Cottrell thickness law for diffusion-limited plating: limits and scaling

A deposit fed by diffusion from a still bath thickens as the square root of time. Finite surface rate and finite bath depth each bend this law, while finite support salt changes only its prefactor; each acts through one dimensionless group.

1. Model and conventions

The bath holds silver ions at c = 10 mM (as AgNO₃) and KNO₃ at cₛ = 1000 mM. A flat cathode lies at x = 0, and x is measured from the deposit surface into the liquid. The liquid moves rigidly with that surface, and losing ions does not change its volume, so growth adds no flow term to the transport equation. There is no other flow. Each silver ion takes n = 1 electron, all current deposits silver, and the deposit is dense. J is the silver flux into the cathode, and the cathodic current density is counted positive: j = nFJ.

The model's assumed parameters are the diffusion coefficient D = 1.5 × 10⁻⁵ cm²/s, the molar volume of the deposit Vm = 10 cm³/mol and, where needed, a surface rate constant k = 0.01 cm/s. The plating time is t = 60 s and the liquid depth is L = 2 mm. All results below belong to this model.

2. What dimensions fix

Let N be the amount deposited per area, so that h = VmN. If c, D and t are the only inputs, the only length available is √(Dt). Hence

h = A c Vm √(Dt), with A a pure number.

Adding k, L and cₛ brings in three groups:

κ = k√(t/D),  τ = Dt/L²,  r = c/cₛ.

A then becomes a function of κ, τ and r. The ideal law is the limit κ → ∞, τ → 0, r → 0.

3. The ideal law

In this limit the concentration obeys the diffusion equation, with zero at the cathode and c far away. Put η = x/(2√(Dt)) and write the concentration as c f(η). Then f″ + 2ηf′ = 0, so f = erf(η). The wall slope gives

J = c√(D/(πt)),  j = nFc√(D/(πt)).

Integrating J from 0 to t and multiplying by Vm gives

h₀ = 2cVm√(Dt/π).

So A = 2/√π. Four times the time gives twice the thickness. The electron number n scales the current but cancels from the thickness.

For the model bath at 60 s, j = 0.272 mA/cm² and h₀ = 33.9 nm.

4. Short times: finite surface rate

Let L → ∞ and r → 0, and let the surface consume ions at the rate J = k × (surface concentration), with k constant after the step and no back reaction. The diffusion equation with this condition has the solution

concentration/c = erf(η) + exp(kx/D + κ²) erfc(η + κ).

At x = 0 this is exp(κ²) erfc(κ). Integrating J over time gives

h = cVm(D/k) [2κ/√π − 1 + exp(κ²) erfc(κ)].

Small κ: expanding the bracket to third order gives κ² − 4κ³/(3√π), so

h ≈ cVm k t [1 − 4κ/(3√π)].

The surface sets the pace, and growth starts linear in time.

Large κ: exp(κ²) erfc(κ) tends to 1/(κ√π), which vanishes, so

h ≈ h₀ − cVmD/k = h₀[1 − √π/(2κ)].

The thickness lost to the slow start tends to a constant, while its share of h₀ falls as 1/√t.

The two leading laws meet where kt = 2√(Dt/π), that is at

t₁ = 4D/(πk²).

For the model t₁ = 0.191 s. There the full formula gives 0.525 of the value shared by the two leading laws. At 60 s, κ = 20, the constant loss is 1.50 nm, and the full formula gives h = 32.4 nm.

5. Long times: finite depth

Now let k → ∞ and r → 0, and let no silver ion enter or leave at x = L. The counter electrode there supplies no silver.

Extend the initial profile as a square wave, odd about x = 0 and even about x = L. Its jumps sit at x = 2pL for every integer p, have size 2c and alternate in sign. The slope of each jump spreads as a Gaussian, and the slopes at the cathode add up to

J = c√(D/(πt)) [1 + 2 Σ (−1)ᵖ exp(−p²L²/(Dt))], p = 1, 2, 3, …

Small τ: the p = 1 term leads. Its time integral is dominated by the last moments, where the exponential is largest, and gives

h ≈ h₀[1 − τ exp(−1/τ)].

Large τ: expand the same square wave in sines. The slowest one leaves the fraction (8/π²) exp(−π²τ/4) of the silver in the liquid, so

h ≈ cVmL[1 − (8/π²) exp(−π²τ/4)].

The ceiling cVmL is the whole silver content of the liquid. The ideal law reaches it at

t₂ = πL²/(4D).

For the model the ceiling is 200 nm and t₂ = 2090 s. At t₂ the full sine series gives 0.883 of the ceiling. At 60 s the relative loss τ exp(−1/τ) is 1.1 × 10⁻²¹.

The ratio t₂/t₁ = [πkL/(4D)]² measures the width of the square-root window. It is 1.10 × 10⁴ here.

6. Concentration: finite support

Let k → ∞ and L → ∞, and give all three ions the same D, a further assumption of the model. Let s be the nitrate concentration, equal to the sum of both cation concentrations by neutrality, and ψ the electric potential in units of RT/F. Primes denote ∂/∂x. Dilute-solution transport gives

cations together: ∂s/∂t = D(s′ + sψ′)′
nitrate: ∂s/∂t = D(s′ − sψ′)′

Subtracting shows that sψ′ = g does not depend on x. Nitrate does not cross the cathode surface, so s′ = g there. Potassium does not cross it either, so the total cation flux is the silver flux: J = 2Dg.

Small r: to leading order s = cₛ and J = c√(D/(πt)), hence ψ′ = r/(2√(πDt)). The silver profile then obeys

f″ + (2η + r/√π) f′ = 0.

So f′ is proportional to exp(−η² − rη/√π). Normalising f to run from 0 to 1 and expanding in r gives the wall slope (2/√π)(1 + r/π), and

h ≈ h₀(1 + r/π).

No support salt (cₛ = 0): now s is the silver concentration itself. It vanishes at the cathode and obeys ∂s/∂t = Ds″, so g = c/√(πDt) and h = 2h₀. Migration doubles the deposit.

The small-r line, extended, reaches this factor of 2 at r = π, which serves as the crossover. For the model bath r/π = 0.318 percent, or 0.108 nm.

7. Crossovers, parameter by parameter

Each line holds the other parameters at their model values and treats one departure from the ideal law at a time. Numbers are for 60 s where t is fixed.

• t: linear growth below t₁ = 0.191 s, square-root growth between t₁ and t₂, the ceiling above t₂ = 2090 s.
• k: h ≈ cVmkt for small k, h₀ for large k; crossover √(4D/(πt)) = 5.64 × 10⁻⁴ cm/s.
• L: h ≈ cVmL for small L, h₀ for large L; crossover √(4Dt/π) = 0.339 mm.
• D: h₀ for small D. For large D, the surface rate takes over at πk²t/4 = 0.00471 cm²/s if L → ∞, and the depth takes over at πL²/(4t) = 5.24 × 10⁻⁴ cm²/s if k → ∞.
• c: h is proportional to c for c ≪ cₛ, with the correction r/π; crossover πcₛ = 3140 mM.
• Vm: h is proportional to Vm throughout, with no crossover.

The model bath at 60 s lies between t₁ and t₂. Its largest correction of the three is the surface-rate loss, 4.43 percent of h₀.

The deposit thickness h is plotted against the plating time t for the ideal law, for a finite surface rate (k = 0.01 cm/s, L → ∞) and for a finite depth (L = 2 mm, k → ∞), all with r → 0, c = 10 mM, D = 1.5 × 10⁻⁵ cm²/s and Vm = 10 cm³/mol. The surface-rate curve starts below the ideal line and approaches it well after t₁, while the finite-depth curve follows that line until it bends over near t₂ and levels off at the ceiling.

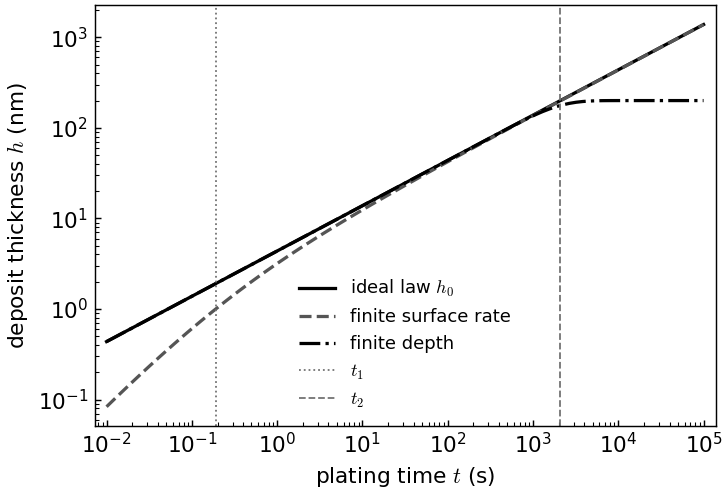

